A transistor's oxide film, 10 nm thick, lies between two gates. Lower the back gate by 10 mV, and the front gate must rise to keep the same number of electrons in the film. The model drawn here has fixed donor charge, no traps and so few electrons that their own field is neglected. Follow each black line to where it meets the dashed one: at that depth the potential doesn't change at all.

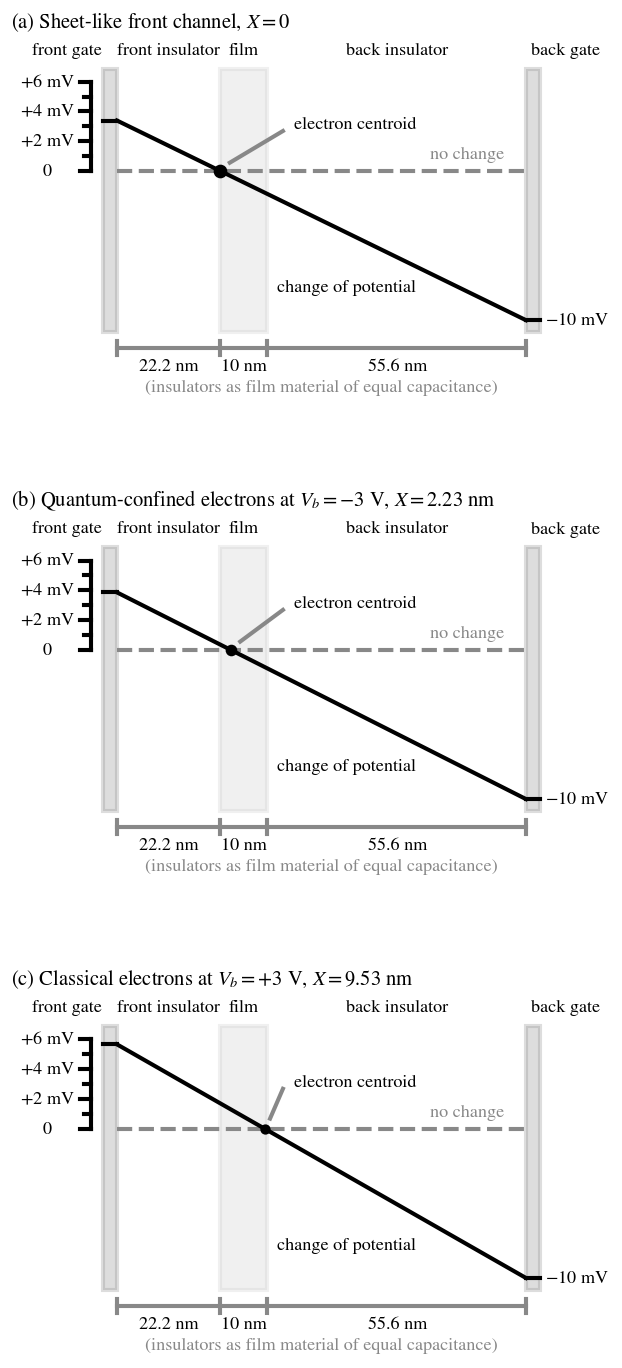

**Why the unmoved point exists**

With no new charge in the film, the change of potential is a straight line. Raised potential attracts electrons and lowered potential repels them. If the line lay wholly above or below zero across the film, the electron number would change. It must therefore cross zero where gains and losses balance, which is at the electrons' mean depth $X$, measured from the film's front face. The back end is pinned at −10 mV, so a deeper dot means a steeper line and a larger rise at the front gate.

**What to calculate next**

Panels (b) and (c) differ in two ways: the back bias $V_b$ changes sign, and the electrons change from quantum to classical. The missing case is quantum electrons at $V_b=+3$ V.

Look at how close the dot in (c) sits to the film's back face. Quantum electrons should not get that close, because their wave function vanishes at a hard wall and squeezing it against the wall costs kinetic energy. In (b) they keep a mean distance of 2.2 nm from the front face. The field pressing them against the back face at +3 V is of similar strength, so assume the same distance there: $X\approx 10-2.2=7.8$ nm. The two arms of the line then give a front-gate rise of

$$10\ \text{mV}\times\frac{22.2+7.8}{55.6+2.2}\approx 5.2\ \text{mV}.$$

Compare this with the height of the line at the front gate in (c). The difference is the signal to look for, so the gate voltages should be converged to better than 0.1 mV.

**Steps**

1. Solve the Schrödinger equation in the film with hard walls at $V_b=+3$ V. Adjust the front gate until the film holds $10^{10}$ electrons per cm², and record $X$.
2. Lower $V_b$ by 10 mV and find the front voltage that restores this number. Don't use $X$ in this step.
3. Draw the line from −10 mV at the back gate through zero at the recorded $X$, and compare its front end with the rise found in step 2.

**How to read the result**

If step 3 agrees and the rise is near 5.2 mV, confinement holds the unmoved point away from the back face, as it does at the front. If step 3 agrees but the rise matches (c), the assumed 2.2 nm was wrong, while the balance argument stands. If step 3 fails, check the numerics first: within this model, a small step must leave the potential at $X$ unchanged.